# Maximum width of a normally-off n-GaN fin: limits and scaling

**1. The premises.** The fin occupies $-w/2<x<w/2$ and contains fully ionised donors of uniform density $N_D$. Its permittivity across the width is $\varepsilon$. Each wall carries a charge-free oxide of thickness $t_{ox}$ and capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$. Both gates are at the voltage $V_G$ relative to the source, and the drain is at source potential. The fin is taken as unbounded in the other two directions, with no holes and no traps that change their charge with bias. The polar $c$ axis is vertical and the polarisation is uniform. It therefore has no divergence and no component normal to the walls, and contributes no bound charge.

Let $q>0$ be the elementary charge and $n$ the electron density. The potential $\psi$ is even in $x$ and zero in neutral GaN. The flat-band voltage $V_{FB}$ is the gate voltage at which $\psi=0$ throughout. Poisson's equation and continuity of the displacement at the wall give

$$\varepsilon\psi''=-q(N_D-n),\qquad V_G-V_{FB}=\psi(w/2)+\ell\,\psi'(w/2),\qquad \ell=\frac{\varepsilon}{C_{ox}}. \tag{1}$$

The length $\ell$ is the thickness of GaN that has the same capacitance as the oxide.

**2. Where the factors 8 and 2 come from.** In the depletion approximation, $n=0$ in a layer of depth $x_d$ at each wall and $n=N_D$ in the core. Each layer holds the charge $qN_Dx_d$ per area. It produces a drop $qN_Dx_d^2/(2\varepsilon)$ in the GaN and a drop $qN_Dx_d/C_{ox}$ in the oxide. Threshold is defined as the gate voltage at which the layers meet, $x_d=w/2$:

$$V_{th}=V_{FB}-\frac{qN_Dw^2}{8\varepsilon}-\frac{qN_Dw}{2C_{ox}}. \tag{2}$$

The fin is called normally off if $V_{th}>0$. Since $V_{th}$ falls monotonically from $V_{FB}$ as $w$ grows, this requires $V_{FB}>0$ and $w<w_{\max}$, where $w_{\max}$ is the positive root of $V_{th}=0$:

$$w_{\max}=\frac{4\varepsilon}{qN_D}\left[\sqrt{\left(\frac{qN_D}{2C_{ox}}\right)^2+\frac{qN_DV_{FB}}{2\varepsilon}}-\frac{qN_D}{2C_{ox}}\right]. \tag{3}$$

**3. Four parameters, one curve.** The five quantities $w_{\max}$, $qN_D$, $\varepsilon$, $C_{ox}$ and $V_{FB}$ involve three independent dimensions: length, charge and voltage. By Buckingham's theorem they form two independent dimensionless groups. Take

$$L=\sqrt{\frac{2\varepsilon V_{FB}}{qN_D}},\qquad f=\frac{w_{\max}}{2L},\qquad s=\frac{\ell}{L}=\sqrt{\frac{q\varepsilon N_D}{2C_{ox}^2V_{FB}}}.$$

Here $L$ is the depth that the voltage $V_{FB}$ would deplete with no oxide. Dividing (2) by $V_{FB}$ at $V_{th}=0$ gives

$$f^2+2sf=1,\qquad f=\sqrt{1+s^2}-s,\qquad w_{\max}=2\left(\sqrt{L^2+\ell^2}-\ell\right). \tag{4}$$

The term $f^2$ is the share of $V_{FB}$ that drops in the GaN, and $2sf$ is the share in the oxide. Multiplying $t_{ox}$ by $\lambda$ and $N_D$ by $\lambda^{-2}$ at fixed $V_{FB}$ leaves $s$ and both shares unchanged and multiplies $w_{\max}$ by $\lambda$.

**4. The model fin.** Take a vertical GaN fin with $N_D$ = 10¹⁶ cm⁻³ at $T$ = 300 K. The compiled static relative permittivity along $c$ is 10.4 (Ioffe Institute), and it is assumed to hold across the fin as well. The Al₂O₃ gate is modelled as a film with an assumed relative permittivity of 9 and an assumed thickness of 15 nm. The assumed flat-band voltage is 0.8 V. All numbers below belong to this model.

They are $\ell$ = 17.3 nm, $L$ = 303 nm and $s$ = 0.0572, which give $w_{\max}$ = 573 nm. The GaN takes 89.2% of the flat-band voltage.

**5. Small $s$: the semiconductor sets the width.** The binomial series of (4), convergent for $s<1$, gives

$$w_{\max}=w_s\left(1-s+\frac{s^2}{2}-\dots\right),\qquad w_s=2L=\sqrt{\frac{8\varepsilon V_{FB}}{qN_D}}. \tag{5}$$

The leading correction is $-2\ell$: each oxide removes its equivalent thickness of GaN from the allowed width, independently of doping and voltage. Because $1<\sqrt{1+s^2}<1+s^2/2$, the estimate $w_s-2\ell$ lies below $w_{\max}$ by less than $\ell^2/L$. For the model fin $w_s$ = 606 nm and $w_s-2\ell$ = 572 nm, with an error below 0.99 nm.

**6. Large $s$: the oxide sets the charge.** Expanding in $1/s$, for $s>1$, gives

$$w_{\max}=w_o\left(1-\frac{1}{4s^2}+\frac{1}{8s^4}-\dots\right),\qquad w_o=\frac{L^2}{\ell}=\frac{2C_{ox}V_{FB}}{qN_D}. \tag{6}$$

The leading term does not contain $\varepsilon$. It says that the donor charge of the fin equals the charge on two oxide capacitors at the voltage $V_{FB}$. For any $s$, equation (4) gives

$$N_Dw_{\max}=\frac{2C_{ox}V_{FB}}{q}\,(1-f^2).$$

Raising the doping lowers $f$, so the flat-band electron number per area of the widest normally-off fin rises towards the ceiling $2C_{ox}V_{FB}/q$ without reaching it. The model fin holds 5.73 × 10¹¹ cm⁻², against a ceiling of 5.31 × 10¹² cm⁻².

**7. Where the regimes meet.** The asymptotes $w_s$ and $w_o$ are equal at $s=1/2$, where $f=(\sqrt5-1)/2$. The ratio $w_{\max}/w_s=f$ falls with $s$, while $w_{\max}/w_o=1-f^2$ rises. Hence, for all $s>0$,

$$\frac{\sqrt5-1}{2}\,\min(w_s,w_o)\le w_{\max}<\min(w_s,w_o).$$

Solving $s=1/2$ for one parameter, with the others fixed, defines its crossover value, marked $\times$. Equations (5) and (6) then give both ends of each parameter's range with the leading correction.

| Parameter | Far below crossover | Far above crossover | Crossover | Model value |
|---|---|---|---|---|
| $N_D$ | $w_s\left(1-\frac12\sqrt{N_D/N_\times}\right)$ | $w_o(1-N_\times/N_D)$ | $N_\times=C_{ox}^2V_{FB}/(2q\varepsilon)$ | 7.65 × 10¹⁷ cm⁻³ |
| $t_{ox}$ | $w_s\left(1-\frac12 t_{ox}/t_\times\right)$ | $w_o(1-t_\times^2/t_{ox}^2)$ | $t_\times=\varepsilon_{ox}L/(2\varepsilon)$ | 131 nm |
| $V_{FB}$ | $w_o(1-V_{FB}/V_\times)$ | $w_s\left(1-\frac12\sqrt{V_\times/V_{FB}}\right)$ | $V_\times=2q\varepsilon N_D/C_{ox}^2$ | 10.5 mV |
| $\varepsilon$ | $w_s\left(1-\frac12\sqrt{\varepsilon/\varepsilon_\times}\right)$ | $w_o(1-\varepsilon_\times/\varepsilon)$ | $\varepsilon_\times=C_{ox}^2V_{FB}/(2qN_D)$ | 796 $\varepsilon_0$ |

The voltage divides equally between GaN and oxide at a different point: $f^2=1/2$ requires $s=1/\sqrt8$, that is, $N_D=N_\times/2$.

The width $w_{\max}$ is plotted against $N_D$ together with its asymptotes $w_s\propto N_D^{-1/2}$ and $w_o\propto N_D^{-1}$, for the model permittivities and with $t_{ox}$ = 15 nm and $V_{FB}$ = 0.8 V held fixed. It stays below both, following $w_s$ at low doping and bending over towards $w_o$ at high doping. Its relative distance from the lower asymptote is greatest where the two cross, at $N_\times$ = 7.65 × 10¹⁷ cm⁻³, and there $w_{\max}$ is 0.618 times either one.

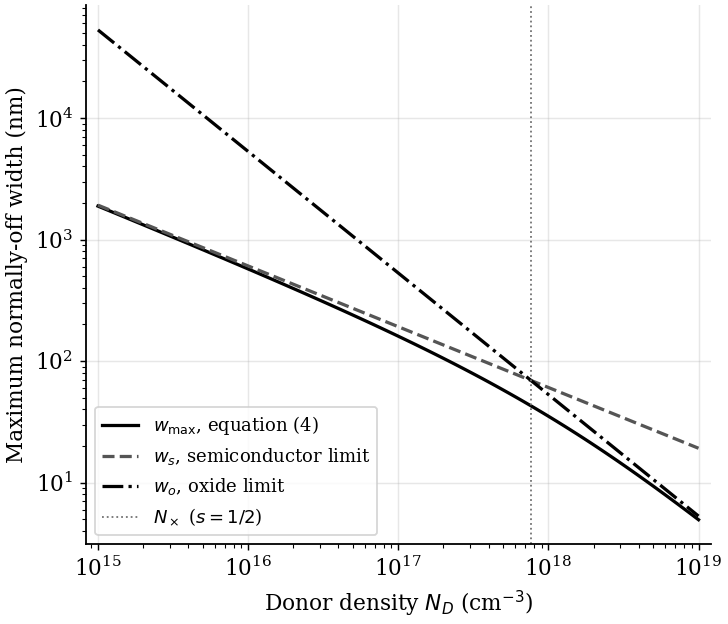

**8. The exponents between the limits.** Differentiating (4) gives $d\ln f/d\ln s=-\theta$, with $\theta=s/\sqrt{1+s^2}$. Combining this with the powers in $L$ and $s$ gives

$$\frac{\partial\ln w_{\max}}{\partial\ln V_{FB}}=-\frac{\partial\ln w_{\max}}{\partial\ln N_D}=\frac{1+\theta}{2},\qquad \frac{\partial\ln w_{\max}}{\partial\ln t_{ox}}=-\theta,\qquad \frac{\partial\ln w_{\max}}{\partial\ln\varepsilon}=\frac{1-\theta}{2}. \tag{7}$$

As $s$ grows, $\theta$ runs from 0 to 1 and the doping exponent from $-1/2$ to $-1$. It is halfway at $s=1/\sqrt3$, or $N_D=4N_\times/3$. The model fin has $\theta$ = 0.0571. Varying its doping at fixed $V_{FB}$ gives:

| $N_D$ (cm⁻³) | $s$ | $w_s$ (nm) | $w_o$ (nm) | $w_{\max}$ (nm) | Doping exponent |
|---|---|---|---|---|---|
| 10¹⁵ | 0.0181 | 1920 | 5.31 × 10⁴ | 1880 | −0.509 |
| 10¹⁶ | 0.0572 | 606 | 5310 | 573 | −0.529 |
| 10¹⁷ | 0.181 | 192 | 531 | 160 | −0.589 |
| 10¹⁸ | 0.572 | 60.6 | 53.1 | 35.2 | −0.748 |

**9. A fixed gate metal does not fix $V_{FB}$.** The flat-band voltage is the gate work function minus that of the GaN, divided by $q$. For Boltzmann electrons the Fermi level lies $k_BT\ln(N_C/N_D)$ below the conduction-band edge, where $N_C$ is the effective density of states. Thus $dV_{FB}/d\ln N_D=V_T$, with $V_T=k_BT/q$, and (7) gives

$$\frac{d\ln w_{\max}}{d\ln N_D}=-\frac{1+\theta}{2}\left(1-\frac{V_T}{V_{FB}}\right).$$

With $V_T$ = 25.9 mV, the exponent of the model fin changes from −0.529 to −0.511.

**10. Wall charge can reverse the oxide trend.** Add a fixed charge $qN_f$ per area at each GaN–oxide interface. Equations (1) to (3) then hold with $V_{FB}=V_0-qN_f/C_{ox}$, where $V_0$ is the flat-band voltage without that charge. Write $a=w_{\max}/2$ and $d=N_f/N_D$, and let $L_0$ be $L$ evaluated at $V_0$. The condition $V_{th}=0$ becomes

$$a^2+2\ell(a+d)=L_0^2,\qquad w_{\max}=2\left(\sqrt{L_0^2-2\ell d+\ell^2}-\ell\right). \tag{8}$$

To first order in $\ell$, $w_{\max}=2L_0-2\ell(1+d/L_0)$. For positive charge the width shrinks to zero at $\ell=L_0^2/(2d)$, where $N_f=C_{ox}V_0/q$. For negative charge and $\ell\to\infty$,

$$w_{\max}=-2d+\frac{L_0^2-d^2}{\ell}+\dots,$$

so the limiting fin contains as many donors as there are charges on its two walls.

Differentiating (8) gives $da/d\ell=-(a+d)/(a+\ell)$, and rearranging it gives $(a+d)(a-d+2\ell)=L_0^2-d^2$. For $d<0$ the second factor is positive, so $a+d$ has the sign of $L_0^2-d^2$. A thicker oxide therefore widens the allowed fin when $d<-L_0$. At $d=-L_0$ the width is $2L_0$ for every oxide thickness.

With $V_0$ = 0.8 V this reversal lies at a negative sheet density of magnitude 3.03 × 10¹¹ cm⁻². A positive density of 2.65 × 10¹² cm⁻² leaves no normally-off width. An assumed density of 10¹² cm⁻² gives $w_{\max}$ = 445 nm if the charge is positive and 678 nm if it is negative. The remaining comments take $N_f=0$.

**11. Temperature adds a third group.** Replace the depletion approximation by $n=N_De^{\psi/V_T}$, for Boltzmann electrons in equilibrium with the source. This introduces the Debye length $L_D=\sqrt{\varepsilon V_T/(qN_D)}$ and the group $V_T/V_{FB}=2L_D^2/L^2$. With the electron charge omitted, the solution of (1) is

$$\psi_0=V_G-V_{th}-\frac{qN_Dx^2}{2\varepsilon}.$$

Integrating $N_De^{\psi_0/V_T}$ across the fin gives the electron number per area in this potential:

$$n_0=N_D\,\eta\,\sqrt{2\pi}\,L_D\,\operatorname{erf}\!\left(\frac{w}{2\sqrt2\,L_D}\right),\qquad \eta=e^{(V_G-V_{th})/V_T}. \tag{9}$$

The expansions of the error function give

$$n_0\simeq N_D\eta\,w\left(1-\frac{w^2}{24L_D^2}\right)\quad(w\ll L_D),$$

$$n_0\simeq N_D\eta\sqrt{2\pi}\,L_D\left(1-\sqrt{\frac8\pi}\,\frac{L_D}{w}\,e^{-w^2/(8L_D^2)}\right)\quad(w\gg L_D).$$

In a narrow fin the electrons fill the width. In a wide fin they occupy a central sheet of effective thickness $\sqrt{2\pi}\,L_D$, and the two leading terms cross when $w$ equals this thickness. The model has $L_D$ = 38.5 nm and a crossover width of 96.6 nm, so its $w_{\max}$ lies on the wide side.

**12. How many electrons remain at $w_{\max}$.** To restore the electron charge, write $\psi=\psi_0-u$. Then $\varepsilon u''=-qn$, with $u\pm\ell u'=0$ at $x=\pm w/2$. With $H=w/2+\ell$ the solution is

$$u(x)=q\int_{-w/2}^{w/2}G(x,x')\,n(x')\,dx',\qquad G=\frac{(H+x_<)(H-x_>)}{2\varepsilon H},$$

where $x_<$ and $x_>$ are the smaller and larger of $x$ and $x'$. Since $0<G\le H/(2\varepsilon)$, it follows that $0<u\le qn_sH/(2\varepsilon)$, where $n_s$ is the self-consistent electron number per area. Inserting these bounds into the Boltzmann factor gives $n_0e^{-\delta n_s/n_0}\le n_s\le n_0$, with $\delta=n_0H/(2N_DL_D^2)$. In terms of the Lambert function, defined by $We^W=\delta$ with $W>0$,

$$\frac{W(\delta)}{\delta}\le\frac{n_s}{n_0}\le1. \tag{10}$$

Because $W(\delta)/\delta=e^{-W}\ge1-\delta$, equation (9) overestimates $n_s$ by at most $\delta n_0$.

At $w=w_{\max}$ and $V_G=0$, $\eta=1$ and the model has $\delta$ = 9.88. By (10) the fin then retains between 3.0% and 17% of its flat-band electron number $N_Dw$.

**13. The width with a threshold margin.** Requiring $V_{th}\ge V_m>0$ ensures $n\le N_De^{-V_m/V_T}$ throughout the fin at $V_G=0$, because $\psi\le\psi_0\le-V_m$. By (2), the largest such width follows from (4) on replacing $V_{FB}$ by $V_{FB}-V_m$:

$$w_m=2\left(\sqrt{L^2\left(1-\frac{V_m}{V_{FB}}\right)+\ell^2}-\ell\right).$$

For a small margin, (7) gives $w_m\simeq w_{\max}\left[1-(1+\theta)V_m/(2V_{FB})\right]$. Equivalently, the slope of the threshold at $w_{\max}$ is $dV_{th}/dw=-(V_{FB}/L)\sqrt{1+s^2}$, which is −2.64 mV per nm in the model.

As $V_m$ approaches $V_{FB}$, the effective $s$ diverges and (6) applies, so the width vanishes linearly as $2C_{ox}(V_{FB}-V_m)/(qN_D)$. No width provides a margin of $V_{FB}$ or more. In the model $V_\times<V_T$, so a fin brought into the oxide-controlled regime by lowering $V_{FB}$ alone cannot have a margin of one thermal voltage.

For a margin of 0.4 V the model fin must be no wider than $w_m$ = 396 nm. At that width and zero gate voltage, (9) gives 1.84 × 10⁴ electrons per cm², or 4.7 × 10⁻⁸ of the flat-band number, with a relative error bounded by $\delta$ = 1.3 × 10⁻⁶.